## Why should $I\ge A$, and how do I get $I-A$ from pair energies?

My model of a trap in a gate oxide is a fixed potential well, without lattice relaxation, in a medium of relative permittivity $\varepsilon$. It is neutral with $N$ electrons and has bound ground states with energies $E(M)$ and densities $\rho_M$ for $M=N-1,N,N+1$. The ionization energy is $I=E(N-1)-E(N)$ and the electron affinity is $A=E(N)-E(N+1)$.

Moving one electron between two identical neutral traps a distance $R$ apart costs an energy $\Delta$. These rounded values are made up for the exercise. The distances are error-free, and the energies have independent errors of standard deviation $\sigma$ = 3 meV.

| $R$ (nm) | $\Delta$ (meV) |
|---|---|
| 3 | 404 |
| 4 | 429 |
| 6 | 464 |
| 12 | 490 |

What fixes the sign of $U=I-A$, and what are $U$ and $\varepsilon$?

## Answer

**The sign.** Put $2N$ electrons on two replicas and let $R\to\infty$, so that overlap and interaction vanish. Antisymmetrized products $|M,M'\rangle$ of their ground states are trial states, so the pair's ground-state energy obeys

$$E_{\rm pair}\le\min\{2E(N),\;E(N-1)+E(N+1)\}.$$

To order the two entries, build

$$|\Psi\rangle=\frac{|N-1,N+1\rangle+|N+1,N-1\rangle}{\sqrt2}.$$

Cross terms vanish without overlap. Hence $\Psi$ has energy $E(N-1)+E(N+1)$, and each trap carries the density $\rho_s=(\rho_{N-1}+\rho_{N+1})/2$, which holds $N$ electrons.

Suppose a total-energy functional $\mathcal E[\rho]$ has four properties:

1. It is size-consistent: energies of distant fragments add.
2. It is translation-invariant: moving a density together with its well leaves the energy unchanged.
3. It is exact for the density of $\Psi$: it returns the lowest energy of any $2N$-electron state with that density.
4. For one trap, its minimum over $N$-electron densities is $E(N)$.

By 1 and 2, its value for the pair is $2\mathcal E[\rho_s]$. By 3, this cannot exceed the energy of $\Psi$. By 4, it is at least $2E(N)$. Thus

$$2E(N)\le2\mathcal E[\rho_s]\le E(N-1)+E(N+1),$$

which gives $U\ge0$, or $I\ge A$. This convexity is conditional on one functional having all four properties. Without 4, the inequality bounds the functional's own minimum in place of $E(N)$.

**The inversion.** At finite $R$, model the traps as point charges with unchanged internal energies. The transfer leaves charges $\pm e$, so

$$\Delta=U-Kx,\qquad x=\frac1R,\qquad K=\frac{e^2}{4\pi\varepsilon_0\varepsilon}.$$

Let bars denote means over the $n=4$ points, and let $S=\sum_i(x_i-\bar x)^2$. Minimizing $\chi^2=\sum_i(\Delta_i-U+Kx_i)^2/\sigma^2$ gives

$$K=-\sum_i\frac{x_i-\bar x}{S}\,\Delta_i,$$

$$U=\bar\Delta+K\bar x=\sum_iw_i\Delta_i,\qquad w_i=\frac1n-\frac{\bar x(x_i-\bar x)}{S}.$$

**The errors.** Both estimates are linear in the data, so the variances add with squared weights. Because $\sum_i(x_i-\bar x)=0$,

$$\sigma_K^2=\frac{\sigma^2}{S},\qquad\sigma_U^2=\sigma^2\left(\frac1n+\frac{\bar x^2}{S}\right).$$

The term $\bar x^2/S$ comes from extrapolating to $x=0$. Since $\varepsilon\propto1/K$, to first order $\sigma_\varepsilon/\varepsilon=\sigma_K/K$.

Your data have $\bar x$ = 0.208 nm⁻¹ and $S$ = 0.0347 nm⁻². The model's parameters are then

- $U$ = 520 ± 4 meV,
- $K$ = 352 ± 16 meV nm,
- $\varepsilon$ = 4.1 ± 0.2,

with $\chi^2$ = 2.0 for two degrees of freedom.

How far must the data be extrapolated to reach $U$? Plotted against $x=1/R$, the four energies lie close to the fitted line of slope $-K$, which meets $x=0$ at $U$ = 520 meV. Even at the largest distance, $R$ = 12 nm, the attraction of the two charges keeps the line 29 meV below that limit.

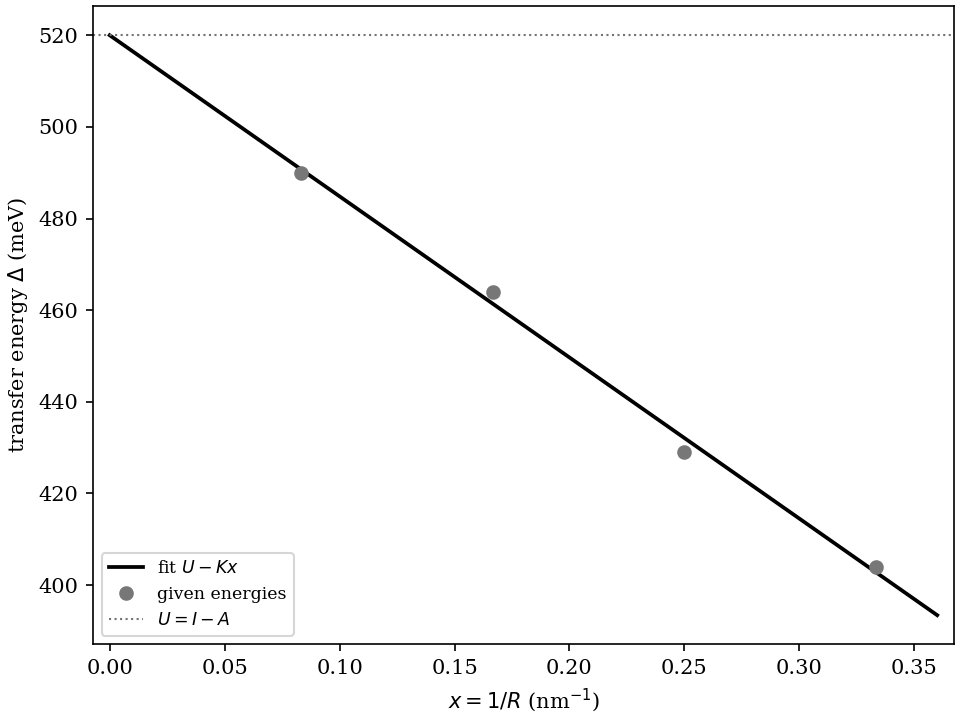

The weights $w_i$ sum to one and those of $K$ sum to zero. An offset common to all four energies therefore passes unchanged into $U$ and leaves $\varepsilon$ and $\chi^2$ unaffected.

The fit did not impose a sign on $U$. In the absence of such an offset, it puts $U$ above zero by 142 standard deviations, in agreement with $I\ge A$. Since $I$ and $A$ enter $\Delta$ through their difference, these data do not determine them separately.